**Averaged electromechanical coupling in zinc blende: limits and scaling**

**1. Premises and result**

A strain wave in a piezoelectric semiconductor carries an electric potential, and that potential scatters carriers. This tutorial derives the direction-averaged strength K² of the effect and follows it through its limits.

Conventions: e14 is the piezoelectric constant that multiplies engineering shear strain, ε the absolute permittivity at constant strain, and c11, c12, c44 the elastic constants at constant field. The wave has unit direction n, wave number q and displacement amplitude u. Angle brackets mean an average over the sphere of n. The crystal is stable, so c44, c11 − c12 and c11 + 2c12 are positive. Free-carrier screening is left out.

In zinc blende the polarisation is Px = e14 γyz, with cyclic partners. For the plane wave, the component of P along n is iq a·u, where

a = 2 e14 (ny nz, nz nx, nx ny).

A longitudinal unit displacement, u = n, gives 6 e14 nx ny nz. The squares for three orthogonal displacements sum to |a|² = 4 e14² (nx²ny² + ny²nz² + nz²nx²). With ⟨nx²ny²nz²⟩ = 1/(3·5·7) and ⟨nx²ny²⟩ = 1/15, the averages are

- longitudinal: (12/35) e14²
- total: (4/5) e14²
- both transverse modes together: (16/35) e14².

Each mode's elastic modulus is now replaced by its sphere average. The longitudinal diagonal element of the elastic (Christoffel) matrix averages to cL. The trace of that matrix is c11 + 2c44, and half of what remains after subtracting cL is cT:

cL = (3c11 + 2c12 + 4c44)/5, cT = (c11 − c12 + 3c44)/5.

The result is

K² = (e14²/ε) [12/(35 cL) + 16/(35 cT)].  (1)

**2. Dimensional analysis**

The quantity e14²/ε has the unit of pressure, so e14²/(ε cT) is a pure number. Equation (1) becomes

K² = [e14²/(ε cT)] f, f = (4/35)(4 + 3cT/cL).

At fixed moduli, doubling e14 quadruples K², and doubling ε halves it. Scaling all moduli together by a factor s divides K² by s. What remains is the dependence on modulus ratios.

**3. Shear modulus against bulk modulus**

The definitions give cL = B + 4cT/3, with bulk modulus B = (c11 + 2c12)/3. For x = B/cT,

f = (4/35)[4 + 9/(4 + 3x)].

- Soft shear, x ≫ 1: f ≈ 16/35 + 12/(35x). The transverse modes set the limit and the longitudinal mode gives the correction.
- Stiff shear, x ≪ 1: f ≈ 5/7 − 27x/140.

The prefactor f is midway between its two limits at x = 4/3. There the two leading-plus-correction forms miss f by equal amounts, on opposite sides, which makes it a natural crossover.

| x | f | soft-shear form | stiff-shear form |
|---|---|---|---|
| 1/10 | 0.696 | 3.89 | 0.695 |
| 4/3 | 0.586 | 0.714 | 0.457 |
| 10 | 0.487 | 0.491 | −1.21 |

The longitudinal share of K² is 3r/(4 + 3r), with r = cT/cL. Equal shares would need r = 4/3, but B > 0 requires r < 3/4. In equation (1) the longitudinal share therefore stays below 9/25 for every stable crystal.

**4. Elastic anisotropy**

Averaging the moduli separately ignores that coupling and stiffness both vary with direction. Keeping the direction gives

k(n) = aᵀ Γ⁻¹ a/ε, K_d² = ⟨k⟩,  (2)

where Γ is the Christoffel matrix:

Γ = c44 I + (c12 + c44) n nᵀ + δ diag(nx², ny², nz²), δ = c11 − c12 − 2c44.

*Small δ.* At δ = 0 the crystal is elastically isotropic with moduli t = c44 and l = c12 + 2c44, and (2) equals (1). To first order, Γ⁻¹ changes by −δ Γ0⁻¹ diag(ni²) Γ0⁻¹, where Γ0 is Γ at δ = 0. With p = nx ny nz,

ni (Γ0⁻¹a)i = 2 e14 p [(1 − 3ni²)/t + 3ni²/l].

Squaring, summing over i and averaging with ⟨p²⟩ = 1/(3·5·7) and ⟨p² Σ ni⁴⟩ = 1/(3·7·11) gives the shift of K_d²:

−(e14²/ε) [4δ/(5·7·11)] [4/t² − 8/(t l) + 15/l²].

In equation (1), cT = t + δ/5 and cL = l + 3δ/5, so its shift is −(e14²/ε) δ [16/t² + 36/l²]/(25·7). Subtracting, and replacing t and l by cT and cL at this order,

K_d² ≈ K² + (e14²/ε) [32δ/(25·7·11)] [3/cT² + 5/(cT cL) + 3/cL²].  (3)

A negative δ thus makes equation (1) too large to first order.

*Upper bound.* The wave's elastic energy is at least its shear part, (c44/2) Σγ², because the normal-strain part is not negative in a stable crystal. The coupling is e14 Σ ni γjk, and the Cauchy–Schwarz inequality limits its square to e14² Σγ². Hence

k(n) ≤ e14²/(ε c44),

with equality for n along [110].

*Large c44 at fixed c11 and c12.* Off the planes where a component of n vanishes, k(n) approaches this bound. The average does the same: K_d² → e14²/(ε c44).

*Small c44 at fixed c11 and c12.* Near the plane nz = 0 a wave polarised along z becomes soft. Eliminating the in-plane displacements leaves

k ≈ (4e14²/ε) nx²ny²/(c44 + α nz²), α = (c11 − c12)(c11 + 2c12)/(c11 + c12).

Integrating across the plane and adding the three equivalent planes gives

K_d² ≈ (e14²/ε) 3π/[4√(α c44)].

Equation (1) stays finite as c44 → 0 and misses this divergence. The two power laws for K_d² cross at c44 = 16α/(9π²).

**5. Weak and strong coupling**

The potential acts back on the lattice. With no free charge, the longitudinal electric displacement is zero, so the potential amplitude is φ = a·u/ε. The field energy stiffens Γ to Γ + a aᵀ/ε. In a volume V, thermal equipartition at temperature T gives ⟨u uᵀ⟩ = kBT (Γ + a aᵀ/ε)⁻¹/(V q²). The Sherman–Morrison identity then yields

⟨|φ|²⟩ = [kBT/(V ε q²)] k/(1 + k).  (4)

The scattering strength is therefore K_s² = ⟨k/(1 + k)⟩.

*Small e14.* Expansion gives K_s² ≈ ⟨k⟩ − ⟨k²⟩. For isotropic moduli,

⟨k²⟩ = (e14²/ε)² [16/(3·5·7·11·13)] [2⁸/cT² + 6³/(cT cL) + 3⁵/cL²].

*Large e14.* K_s² approaches 1, and the cube axes, where a = 0, control the correction. At a small angle θ from an axis, k ≈ κθ² with κ = 4e14²/(ε c44). Integrating 1/(1 + k) around the six axis directions gives, to leading logarithm,

K_s² ≈ 1 − 3 ln κ/(2κ).

The crossover scale is K² = 1 in equation (1), which means e14 = [ε/(12/(35cL) + 16/(35cT))]^½.

**6. Mobility**

Take weak coupling, a parabolic isotropic band of mass m, nondegenerate carriers and quasi-elastic scattering, with k(n) replaced by its average. In the golden rule the factor 1 − cos θ, where θ is now the scattering angle, cancels the angular dependence of 1/q². For carrier energy E and elementary charge e,

1/τ = e² K² kBT √m/(2√2 π ε ħ² √E).

The energy average of √E, weighted with E^(3/2) exp(−E/kBT), is 8√(kBT)/(3√π). This gives

μ = (16√(2π)/3) ε ħ²/[e K² m^(3/2) (kBT)^½].  (5)

Because K² itself contains 1/ε, the mobility scales as ε² e14⁻² m^(−3/2) T^(−1/2) at fixed moduli.

Equipartition sets a temperature scale. A carrier of energy kBT that is scattered straight back exchanges q = 2√(2m kBT)/ħ. For a longitudinal wave in a crystal of density ρ, the phonon energy ħω equals kBT at

Tq = 8m cL/(ρ kB).

- For T ≫ Tq, the thermal amplitude factor (ħω/2kBT) coth(ħω/2kBT) is 1 + Tq/(12T) to leading order.
- For T ≪ Tq, the occupation of these modes falls as exp[−√(Tq/T)].

**7. Numbers for a model crystal**

The model has the zinc-blende symmetry of cubic ZnS. All its material parameters are assumed round values, so the results belong to the model:

- c11 = 100 GPa, c12 = 65 GPa, c44 = 45 GPa
- e14 = 0.15 C/m², ε = 8 ε0
- m = 0.3 free-electron masses, ρ = 4000 kg/m³.

The temperature is 300 K.

*Moduli.* cL = 122 GPa and cT = 34.0 GPa. The ratio B/cT = 2.25 lies on the soft-shear side of 4/3. The longitudinal share is 17.3 percent.

*Coupling.* Equation (1) gives K² = 0.00516. The direction-resolved average (2) gives 0.00429, which is lower by 17 percent. Here δ = −55.0 GPa, and the first-order form (3) gives 0.00400, closer to the direction-resolved value than equation (1) is.

*Shear crossover.* With c11 and c12 held fixed, the two power laws cross at c44 = 8.79 GPa. The model lies above this value.

The plot below shows K_d², its two power laws and K² from equation (1) against c44, with c11 = 100 GPa, c12 = 65 GPa, e14 = 0.15 C/m² and ε = 8 ε0 held fixed. The direction-resolved average passes from one power law to the other. Equation (1) meets it at δ = 0, where c44 = 17.5 GPa, and lies too low at smaller c44 and too high at larger c44.

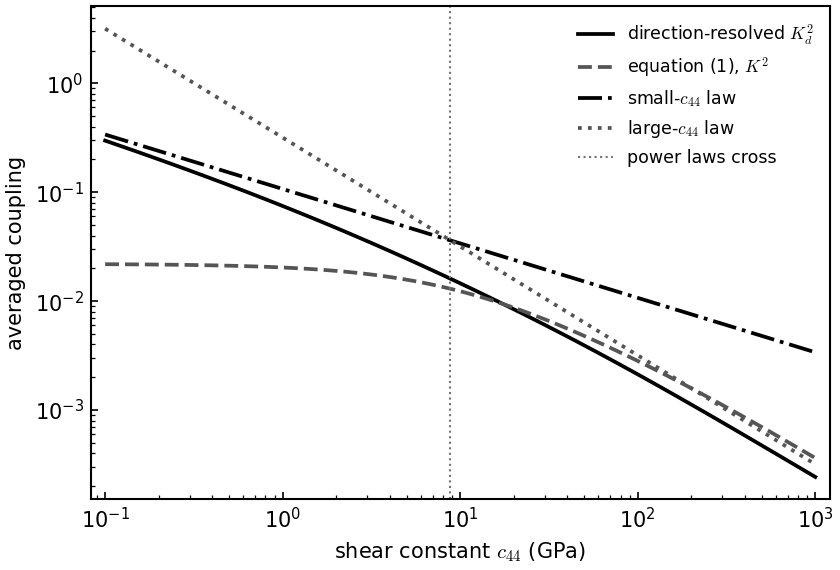

*Coupling crossover.* K² would reach 1 at e14 = 2.09 C/m². At the assumed e14, the isotropic estimate ⟨k²⟩/K² of the feedback correction is 0.60 percent.

*Mobility.* Equation (5) gives 1.38 × 10⁴ cm²/(V s) with K² from equation (1), and 1.67 × 10⁴ cm²/(V s) with K_d². The equipartition scale is Tq = 4.83 K, and the amplitude correction Tq/(12T) is 0.13 percent.

For this model, then, the treatment of elastic anisotropy changes the predicted mobility more than the feedback or equipartition correction does.